Dear colleague,

A spin-singlet superconductor whose bands are split by spin-orbit coupling keeps part of its spin susceptibility at zero temperature. I derive below how much it keeps, which is the Gor'kov–Rashba result. I then extend the calculation to a bilayer with layer-staggered Rashba coupling, which I take as the model for your question about CeRh₂As₂.

## Premises

The sample has unit volume, $\boldsymbol\sigma$ is the vector of Pauli matrices for spin, and an electron carries the moment $-\mu_B\boldsymbol\sigma$. The susceptibility is $\chi_{ij}=\partial M_i/\partial B_j$ at $\mathbf B=0$, where $\mathbf M$ is the spin magnetisation. The Fermi function is $f(E)=1/(e^{E/k_BT}+1)$. I make four assumptions.

**1. Bands.** Measured from the chemical potential, the one-electron Hamiltonian is

$$h_{\mathbf k}=\xi_{\mathbf k}+\lambda_{\mathbf k}\,\hat{\mathbf g}_{\mathbf k}\cdot\boldsymbol\sigma . \tag{1}$$

Here $\xi$ and $\lambda\ge0$ are even in $\mathbf k$ and the unit vector $\hat{\mathbf g}$ is odd, as time-reversal symmetry requires. The spin-orbit splitting is $2\lambda$.

**2. Wide band.** I replace $\sum_{\mathbf k}$ by $N_0\int d\xi\,\langle\cdots\rangle$, with $\xi$ running over the whole real axis and a constant density of states $N_0$ per spin. The brackets are the average over the surface $\xi=0$, weighted by the local density of states. Both $\lambda$ and $\hat{\mathbf g}$ may vary over that surface, but they are independent of $\xi$. The two split bands thus have equal densities of states.

**3. Pairing.** The pairing is a uniform singlet mean field, $\Delta\sum_{\mathbf k}(c^\dagger_{\mathbf k\uparrow}c^\dagger_{-\mathbf k\downarrow}+\text{h.c.})$. The real, positive number $\Delta$ is the equilibrium gap at the temperature considered, and I treat it as an input.

**4. Field.** The field enters through the Zeeman term $V=\mu_B\mathbf B\cdot\boldsymbol\sigma$. The model contains no orbital coupling, no impurities and no interaction between quasiparticles beyond the pair field.

## The response of the quasiparticles

I use the spinor $\Psi_{\mathbf k}=(c_{\mathbf k\uparrow},c_{\mathbf k\downarrow},c^\dagger_{-\mathbf k\downarrow},-c^\dagger_{-\mathbf k\uparrow})^T$, with Pauli matrices $\tau_{x,y,z}$ acting between its electron and hole halves. Up to a field-independent constant the Hamiltonian is $\frac12\sum_{\mathbf k}\Psi_{\mathbf k}^\dagger\mathcal H\Psi_{\mathbf k}$, where the factor $\frac12$ compensates for the doubling of the states.

The hole block of $\mathcal H$ is $-\sigma_y(h_{-\mathbf k}+V)^T\sigma_y$. Since $\sigma_y\boldsymbol\sigma^T\sigma_y=-\boldsymbol\sigma$ and $\hat{\mathbf g}$ is odd, this block equals $-h_{\mathbf k}+V$. Therefore

$$\mathcal H=h_{\mathbf k}\tau_z+\Delta\tau_x+V . \tag{2}$$

In terms of the eigenvalues $\varepsilon_m$ of $\mathcal H$, the field-dependent part of the grand potential is

$$\Phi=\sum_{\mathbf k,m}F(\varepsilon_m),\qquad F(\varepsilon)=-\frac{k_BT}{2}\ln\left(2\cosh\frac{\varepsilon}{2k_BT}\right).$$

The function $F$ is even, and its derivative is $F'=\frac12(f-\frac12)$. From (2), $\tau_y\mathcal H(\mathbf B)\tau_y=-\mathcal H(-\mathbf B)$, so $\Phi$ is even in $\mathbf B$. The equilibrium gap then has no shift linear in the field. Because the full grand potential is stationary in $\Delta$, I may hold $\Delta$ fixed to second order in $\mathbf B$.

Second-order perturbation theory shifts each level by $V_{mm}+\sum_{m'\ne m}|V_{mm'}|^2/(\varepsilon_m-\varepsilon_{m'})$. I insert this in $\Phi$, expand $F$, and symmetrise in $m$ and $m'$. The term quadratic in the field is

$$\Phi^{(2)}=\frac14\sum_{\mathbf k}\sum_{m,m'}|V_{mm'}|^2\,\frac{f(\varepsilon_m)-f(\varepsilon_{m'})}{\varepsilon_m-\varepsilon_{m'}}=-\frac12\sum_{i,j}\chi_{ij}B_iB_j . \tag{3}$$

The second equality follows from $\mathbf M=-\partial\Phi/\partial\mathbf B$. States and energies are now those at zero field. Here and below, a difference quotient with equal arguments means the derivative.

## Reduction to transitions between bands

Let $|a\rangle$ be the eigenvectors of $h_{\mathbf k}$, with energies $\xi_a$. For (1) they are the helicity states, on which $\hat{\mathbf g}\cdot\boldsymbol\sigma=s=\pm1$, with energies $\xi+s\lambda$. In this basis the zero-field matrix (2) separates into blocks

$$H_a=\xi_a\tau_z+\Delta_a\tau_x .$$

Premise 3 gives $\Delta_a=\Delta$, but I allow $\Delta_a=\pm\Delta$ because the bilayer will need both signs. Each block has the eigenvalues $\nu E_a$, with $\nu=\pm1$ and $E_a=\sqrt{\xi_a^2+\Delta^2}$. Its projectors are $Q_{a\nu}=\frac12(1+\nu H_a/E_a)$, and the squared overlap of two electron-hole spinors is

$$\operatorname{Tr}(Q_{a\nu}Q_{b\nu'})=\tfrac12(1+\nu\nu'C_{ab}),\qquad C_{ab}=\frac{\xi_a\xi_b+\Delta_a\Delta_b}{E_aE_b}.$$

The Zeeman term is the unit matrix in electron-hole space. Each $|V_{mm'}|^2$ is therefore this overlap times a squared matrix element between band states, and (3) becomes

$$\chi_{ij}=\mu_B^2\sum_{\mathbf k}\sum_{a,b}S^{ab}_{ij}K_{ab},\qquad S^{ab}_{ij}=\operatorname{Re}\big(\langle a|\sigma_i|b\rangle\langle b|\sigma_j|a\rangle\big), \tag{4}$$

with the kernel

$$K_{ab}=-\frac12\sum_{\nu,\nu'}\operatorname{Tr}(Q_{a\nu}Q_{b\nu'})\,\frac{f(\nu E_a)-f(\nu'E_b)}{\nu E_a-\nu'E_b}. \tag{5}$$

Writing $\theta_a=\tanh(E_a/2k_BT)$, so that $f(\nu E_a)=\frac12(1-\nu\theta_a)$, I can do the sum over the four sign combinations:

$$K_{ab}=\frac{1+C_{ab}}{4}\,\frac{\theta_a-\theta_b}{E_a-E_b}+\frac{1-C_{ab}}{4}\,\frac{\theta_a+\theta_b}{E_a+E_b}. \tag{6}$$

The first term scatters thermally excited quasiparticles and vanishes at $T=0$. The second creates virtual pairs of quasiparticles, and it survives at $T=0$ wherever $C_{ab}\ne1$.

For $a=b$ we have $C_{aa}=1$ and $K_{aa}=-f'(E_a)$. The energy integral of this kernel defines the Yosida function,

$$Y(T)=\int_{-\infty}^{\infty}\frac{d\xi}{4k_BT\cosh^2\!\big(\sqrt{\xi^2+\Delta^2}/2k_BT\big)}. \tag{7}$$

It equals 1 for $\Delta=0$, and it tends to 0 as $T\to0$ with a finite gap.

## The energy integral for any splitting

By premise 2 the factor $S^{ab}_{ij}$ is independent of $\xi$, so what remains is $\int K_{ab}\,d\xi$. After a shift of the integration variable I can write $\xi_a=\xi+d$ and $\xi_b=\xi-d$, where $d$ is half the separation of the two bands. The kernel is symmetric in $a$ and $b$, so I take $d\ge0$.

In the normal state (5) reduces to

$$K^0=\frac{f(\xi-d)-f(\xi+d)}{2d}.$$

The integral of the numerator vanishes at $d=0$, and its derivative with respect to $d$ is $-2\int f'\,d\xi=2$. Hence $\int K^0d\xi=1$ for every $d$ and $T$.

For the superconducting state I use the fermionic frequency sum, with $\omega_n=(2n+1)\pi k_BT$ and $n$ running over all integers:

$$\frac{f(x)-f(y)}{x-y}=k_BT\sum_n\frac{1}{(i\omega_n-x)(i\omega_n-y)}.$$

When this is put into (5), the sums over $\nu$ and $\nu'$ give the resolvents

$$\sum_\nu\frac{Q_{a\nu}}{i\omega_n-\nu E_a}=-\frac{i\omega_n+H_a}{\omega_n^2+E_a^2}.$$

Taking the trace of their product, and writing $\Omega_n=\sqrt{\omega_n^2+\Delta^2}$, I obtain

$$K_{ab}=k_BT\sum_n\frac{\omega_n^2-\xi_a\xi_b-\Delta_a\Delta_b}{D_n},\qquad D_n=(\Omega_n^2+\xi_a^2)(\Omega_n^2+\xi_b^2). \tag{8}$$

The summand falls off as $1/(\omega_n^2+\xi^2)$, which is too slow for absolute convergence of the combined sum and integral. The summand of $K_{ab}-K^0$ falls off as $\Delta^2/(\omega_n^2+\xi^2)^2$. For this difference Fubini's theorem lets me integrate over $\xi$ first.

Two integrals are needed:

$$\int\frac{\Omega_n^2-\xi_a\xi_b}{D_n}\,d\xi=0,\qquad\int\frac{d\xi}{D_n}=\frac{\pi}{2\Omega_n(\Omega_n^2+d^2)}. \tag{9}$$

The first integrand is the real part of $1/[(\Omega_n-i\xi_a)(\Omega_n-i\xi_b)]$. Both its poles lie in the lower half-plane, so closing the contour above gives zero. The second integrand has upper poles at $\xi=\mp d+i\Omega_n$, with residues $1/[8i\Omega_nd\,(d\mp i\Omega_n)]$. Their sum times $2\pi i$ is the value stated, which extends to $d=0$ by continuity.

The first integral, taken at $\Delta=0$, shows that each subtracted normal-state term integrates to zero. For gaps of equal sign the numerator in (8) is $(\Omega_n^2-\xi_a\xi_b)-2\Delta^2$. Adding back $\int K^0d\xi=1$ then gives

$$\int K_{ab}\,d\xi=W(d)\equiv1-\pi k_BT\sum_n\frac{\Delta^2}{\Omega_n(\Omega_n^2+d^2)}\qquad(\Delta_a=\Delta_b). \tag{10}$$

For gaps of opposite sign the numerator is $\Omega_n^2-\xi_a\xi_b$ itself, so

$$\int K_{ab}\,d\xi=1\qquad(\Delta_a=-\Delta_b). \tag{11}$$

At $d=0$ the kernel in (10) is $K_{aa}$, and therefore $W(0)=Y$. Every term of the sum decreases as $d$ grows, so $Y\le W(d)\le1$.

## The spin factors

The projector on helicity $s$ is $P_s=\frac12(1+s\,\hat{\mathbf g}\cdot\boldsymbol\sigma)$, and $S^{ss'}_{ij}=\operatorname{Re}\operatorname{Tr}(P_s\sigma_iP_{s'}\sigma_j)$. Traces of three Pauli matrices are imaginary or zero and drop out. The other two traces are

$$\operatorname{Tr}(\sigma_i\sigma_j)=2\delta_{ij},\qquad\operatorname{Tr}[(\hat{\mathbf g}\cdot\boldsymbol\sigma)\sigma_i(\hat{\mathbf g}\cdot\boldsymbol\sigma)\sigma_j]=2(2\hat g_i\hat g_j-\delta_{ij}).$$

They give

$$S^{s,s}_{ij}=\hat g_i\hat g_j,\qquad S^{s,-s}_{ij}=\delta_{ij}-\hat g_i\hat g_j. \tag{12}$$

Thus the component of the field along $\hat{\mathbf g}$ acts within a band, where $d=0$. The transverse component connects the two bands, for which $d=\lambda$. Inserting (10) and (12) in (4) and summing over the two initial helicities, I find

$$\chi_{ij}=\chi_N\big\langle\hat g_i\hat g_j\,Y+(\delta_{ij}-\hat g_i\hat g_j)\,W(\lambda)\big\rangle,\qquad\chi_N=2\mu_B^2N_0. \tag{13}$$

For $\Delta=0$ both $Y$ and $W$ equal 1, so $\chi_N$ is the normal-state susceptibility, isotropic and independent of $\lambda$. For $\lambda=0$ we have $W=Y$ and $\chi_{ij}=\chi_NY\delta_{ij}$, which vanishes at $T=0$.

## Large splitting

Let $w(\omega)=\Delta^2/[\Omega(\Omega^2+d^2)]$ with $\Omega=\sqrt{\omega^2+\Delta^2}$. Then (10) reads $1-W=2\pi k_BT\sum_{n\ge0}w(\omega_n)$. The frequencies are spaced by $2\pi k_BT$, so at $T=0$ the sum becomes $\int_0^\infty w\,d\omega$. The substitution $v=\omega/\Omega$ turns this into

$$\int_0^1\frac{\Delta^2\,dv}{\Delta^2+d^2(1-v^2)}=L(d/\Delta),\qquad L(x)=\frac{\operatorname{arsinh}x}{x\sqrt{1+x^2}}. \tag{14}$$

The function $L$ tends to 1 as $x\to0$ and behaves as $\ln(2x)/x^2$ for large $x$.

The same integral bounds the sum at finite temperature. Since $w$ decreases for $\omega>0$, the product $\pi k_BT\,w(\omega_n)$ is smaller than the integral of $w$ from $\omega_n-\pi k_BT$ to $\omega_n$. These intervals do not overlap, so

$$0\le1-W(d)\le2L(d/\Delta) \tag{15}$$

at every temperature. Consequently $W(\lambda)\to1$ as $\lambda/\Delta\to\infty$, and (13) becomes the Gor'kov–Rashba result:

$$\boxed{\;\chi_{ij}(T)=\chi_N\big[\delta_{ij}-\langle\hat g_i\hat g_j\rangle\,\big(1-Y(T)\big)\big]\;} \tag{16}$$

It holds under premises 1 to 4 for $\lambda\gg\Delta$. By (15), each diagonal element of (16) exceeds that of (13) by at most $2\chi_N\langle L(\lambda/\Delta)\rangle$. If $\lambda$ vanishes on a part of the Fermi surface of zero measure, the limit of large overall coupling is still (16), by dominated convergence, because $0\le W\le1$.

The gap therefore removes the intraband response at $T=0$ and, in this limit, leaves the interband response at its normal-state value. What remains is fixed by the tensor $G_{ij}=\langle\hat g_i\hat g_j\rangle$, whose trace is 1.

**Rashba coupling.** Take a Fermi surface with rotational symmetry about $z$, and let $\varphi$ be the azimuth of $\mathbf k$. Then

$$\hat{\mathbf g}=(\sin\varphi,-\cos\varphi,0),\qquad G=\operatorname{diag}(\tfrac12,\tfrac12,0), \tag{17}$$

because $\sin^2\varphi$ and $\cos^2\varphi$ average to $\frac12$ and their product $\sin\varphi\cos\varphi$ averages to zero. Equation (16) gives $\chi_{zz}=\chi_N$ at all temperatures and $\chi_{xx}=\chi_{yy}=\frac12\chi_N(1+Y)$. At $T=0$,

$$\chi_{zz}=\chi_N,\qquad\chi_{xx}=\chi_{yy}=\tfrac12\chi_N .$$

If you find an out-of-plane spin susceptibility that does not drop in the superconducting state, this is therefore compatible with singlet pairing.

**Cubic symmetry.** Let $\xi$ and $\lambda$ be invariant under the twofold rotations about the cube axes and the threefold rotation about a body diagonal, and let $\hat{\mathbf g}$ rotate with $\mathbf k$. Then $G$ is invariant under these rotations. The twofold ones remove its off-diagonal elements, and the threefold one makes its diagonal elements equal. With unit trace this leaves $G_{ij}=\frac13\delta_{ij}$, so

$$\chi_{ij}=\tfrac13\chi_N(2+Y)\,\delta_{ij},\qquad\chi_{ij}(0)=\tfrac23\chi_N\,\delta_{ij}.$$

## The staggered bilayer

Now take two layers, with Pauli matrices $\rho_{x,y,z}$ acting on the layer index and $\rho_z=\pm1$ labelling the layers. They carry the Rashba texture (17) with a constant $\lambda$ and opposite signs, and a constant real hopping $t$ connects them. In place of (1),

$$h_{\mathbf k}=\xi+t\rho_x+\lambda\rho_z\,\hat{\mathbf g}\cdot\boldsymbol\sigma . \tag{18}$$

Inversion exchanges the layers and reverses $\mathbf k$. It acts as $h_{\mathbf k}\to\rho_xh_{-\mathbf k}\rho_x$ and leaves (18) unchanged. Premises 2 and 4 stand, with $N_0$ now counted per spin and per layer. Since $\rho_x$ and $\rho_z$ are real and symmetric, the hole block follows as before. Equation (2) holds with $\Delta$ replaced by a pairing matrix $\hat\Delta$.

Helicity still commutes with $h_{\mathbf k}$. For given $s$, the layer part of (18) is $\Lambda\,\mathbf m_s\cdot\boldsymbol\rho$, where

$$\Lambda=\sqrt{\lambda^2+t^2},\qquad\mathbf m_s=\frac{(t,\,0,\,s\lambda)}{\Lambda}.$$

The band states $|p,s\rangle$ have $\mathbf m_s\cdot\boldsymbol\rho=p=\pm1$ and energies $\xi+p\Lambda$, each twofold degenerate.

The factor $S$ in (4) is now the spin factor (12) times the squared overlap of the layer spinors, $\frac12(1+pp'\,\mathbf m_s\cdot\mathbf m_{s'})$. For $s'=s$ this overlap is $\delta_{pp'}$. For $s'=-s$ I define

$$\eta=\frac{\lambda^2}{\lambda^2+t^2},$$

so that $\mathbf m_s\cdot\mathbf m_{-s}=1-2\eta$. The overlap is then $1-\eta$ for $p'=p$ and $\eta$ for $p'=-p$.

In place of premise 3 I consider two uniform states, each with a gap of magnitude $\Delta$.

- The **even state** has the same singlet field in both layers. Then $\hat\Delta=\Delta$, and all four band states have the gap $+\Delta$.
- The **odd state** is built from the staggered singlet field, proportional to $\rho_z$, whose band-diagonal elements are $ps\lambda/\Lambda$. I define this state by keeping those elements, omitting the ones between different bands, and normalising the gap to $\Delta$. Then $\hat\Delta=\Delta(\lambda\rho_z+t\rho_x\,\hat{\mathbf g}\cdot\boldsymbol\sigma)/\Lambda$, which changes sign under inversion, and the gaps are $ps\Delta$.

Both pairing matrices are diagonal in the band states, so (4), (10) and (11) apply. Starting from $|p,s\rangle$, three transitions contribute:

| Final state | Factor $S_{ij}$ | $d$ | Integral, even state | Integral, odd state |
|---|---|---|---|---|
| $p,\ s$ | $\hat g_i\hat g_j$ | $0$ | $Y$ | $Y$ |
| $p,\ -s$ | $(1-\eta)(\delta_{ij}-\hat g_i\hat g_j)$ | $0$ | $Y$ | $1$ |
| $-p,\ -s$ | $\eta(\delta_{ij}-\hat g_i\hat g_j)$ | $\Lambda$ | $W(\Lambda)$ | $W(\Lambda)$ |

The two states differ in the second row, where the odd state connects gaps of opposite sign and (11) replaces (10). Summing over the four initial states gives $\chi_N=4\mu_B^2N_0$ and

$$\frac{\chi^{\rm even}_{ij}}{\chi_N}=G_{ij}Y+(\delta_{ij}-G_{ij})\big[(1-\eta)Y+\eta W(\Lambda)\big], \tag{19}$$

$$\frac{\chi^{\rm odd}_{ij}}{\chi_N}=G_{ij}Y+(\delta_{ij}-G_{ij})\big[1-\eta+\eta W(\Lambda)\big]. \tag{20}$$

For $t=0$ both reduce to (13). For $\Lambda\gg\Delta$ the odd state obeys (16) at any ratio $t/\lambda$. In the same limit the even state keeps $\eta\chi_N$ along $z$ and $\frac12\eta\chi_N$ in the plane at $T=0$, so it needs the further condition $t\ll\lambda$ to obey (16). At equal gap and temperature the difference between the states is

$$\chi^{\rm odd}_{ij}-\chi^{\rm even}_{ij}=\chi_N(\delta_{ij}-G_{ij})(1-\eta)(1-Y). \tag{21}$$

## A numerical illustration

For the bilayer that stands for CeRh₂As₂ I assume a Rashba energy $\lambda$ of 2 meV, a hopping $t$ of 1 meV and a gap $\Delta$ of 0.05 meV. I use this same gap at zero temperature and at 0.15 K. All three energies are assumed parameters, so the results belong to the model and are not values for the compound.

These parameters give a half-splitting $\Lambda$ of 2.24 meV, a ratio $\Lambda/\Delta$ of 44.7 and a weight $\eta$ of 0.800. At $T=0$ the Yosida function vanishes, and (14) gives 0.00225 for $1-W(\Lambda)$. At 0.15 K, equation (7) gives 0.109 for $Y$, and (10) gives 0.00223 for $1-W(\Lambda)$. The susceptibilities in units of $\chi_N$ are:

| Formula | $\chi_{zz}$, $T=0$ | $\chi_{xx}$, $T=0$ | $\chi_{zz}$, 0.15 K | $\chi_{xx}$, 0.15 K |
|---|---|---|---|---|
| Large-splitting limit (16) | 1 | 1/2 | 1 | 0.555 |
| Odd state (20) | 0.998 | 0.499 | 0.998 | 0.554 |
| Even state (19) | 0.798 | 0.399 | 0.820 | 0.465 |

The odd state agrees with the Gor'kov–Rashba formula to better than one percent in all four columns. At $T=0$ the ratio $\chi_{xx}/\chi_{zz}$ is $\frac12$ in both states, so this ratio would not let you tell them apart. The size of the drop from $\chi_N$ would, and by (21) the two states differ twice as much along $z$ as in the plane. With the field along $z$, the model loses 20.2 percent of its normal-state spin susceptibility at $T=0$ in the even state, and 0.180 percent in the odd state.

The ratio $\chi_{zz}/\chi_N$ at $T=0$ is plotted against $\lambda$, with $\Delta$ held at 0.05 meV, for a single Rashba layer and for the two states of the bilayer with a hopping $t$ of 1 meV. The single layer approaches the Gor'kov–Rashba value of 1 once $\lambda\gg\Delta$, whereas the even state follows $\eta$ closely and approaches it only for $\lambda\gg t$. The odd state stays close to 1 over the whole range, because $\Lambda\gg\Delta$ throughout.

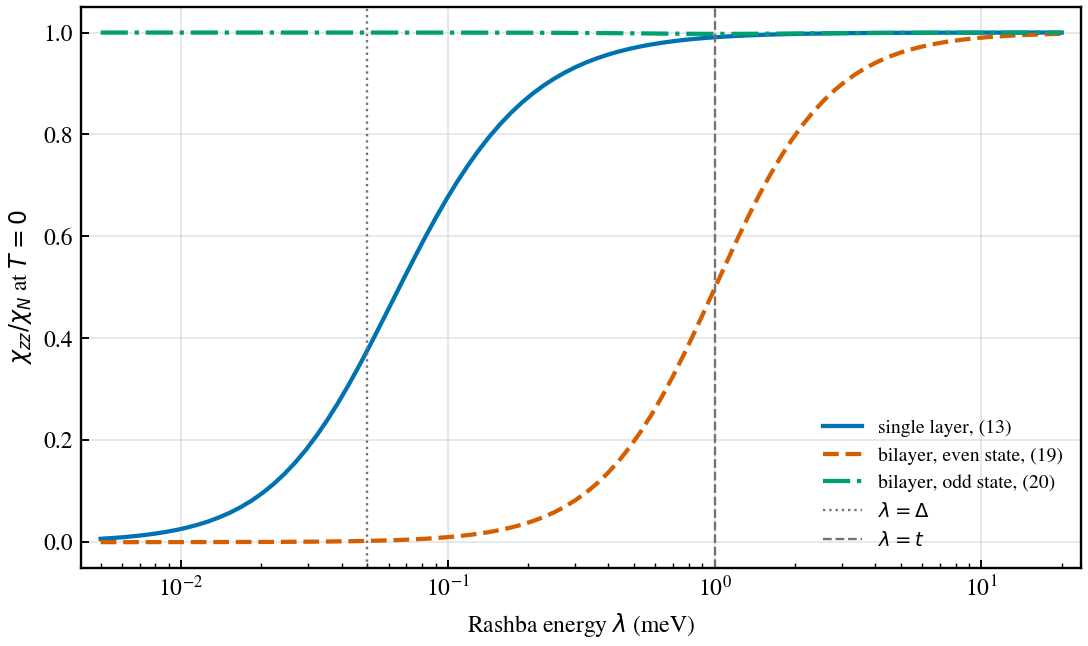

With best wishes